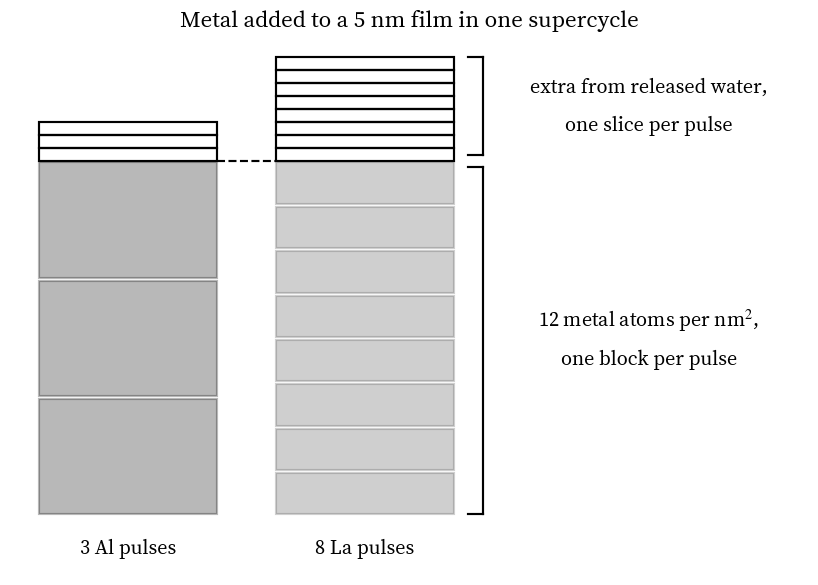

Atomic layer deposition builds a mixed oxide from separate pulses. Each metal pulse follows a water pulse and a purge, and it stops by itself once the surface has no reactive protons and no room for more ligands. For lanthanum aluminium oxide, the recipe is a *supercycle*: a chosen number of aluminium and lanthanum pulses, repeated. The grey blocks show how the numbers are chosen. An aluminium block is taller than a lanthanum block, so three of one match eight of the other at the dashed line, and the metal should be half aluminium.

The white slices come from water that the film stored as hydroxide and releases during the metal pulse. Each water molecule can remove two ligands, and both precursors bring three per metal atom, so each molecule lets in two thirds of a metal atom, whichever metal it is. With equal pulse timing, every slice therefore has the same height. The slices are stacked on top for counting; in the film, each is deposited along with its block.

Use the 12 atoms per nm² below the dashed line as a ruler. The white stacks are about 1.3 (left) and 3.5 (right) tall, so the aluminium fraction is

$$\frac{13.3}{13.3+15.5}\approx 0.46 .$$

Both metals are over-deposited, yet the film turns lanthanum-rich, because the metal with the small block needs more pulses and each pulse brings a slice.

**Setting 1: the pulse numbers.** Count the slices by which the right column overtops the left. Over two supercycles that gap doubles, and its height then matches one aluminium block plus its own slice. One additional aluminium pulse in every second supercycle closes it: 7 aluminium to 16 lanthanum pulses instead of 6 to 16. This changes how many blocks and slices there are, but not their sizes.

**Setting 2: the purge after water.** A longer purge dries the film before the metal arrives. The slices become thinner while the blocks stay as they are. In this model, which uses assumed values for water storage and diffusion and lets all the released water react, both purges last 5 s. Stretching the one after water to about 24 s thins each slice to roughly a ninth and brings the aluminium fraction to 0.495. The price is time: each cycle grows from 14 s to about 33 s.

The two settings are not interchangeable. A film only 1 nm thick dries within the 5 s purge, so its columns have no slices. There the 7:16 recipe deposits $7\times4=28$ aluminium atoms per nm² against $16\times1.5=24$ of lanthanum, an aluminium fraction of 0.54. The extra aluminium pulse offsets slices, so it does harm where there are none. A longer purge thins the slices themselves, and with the original 3:8 recipe it leaves the 1 nm film at one half.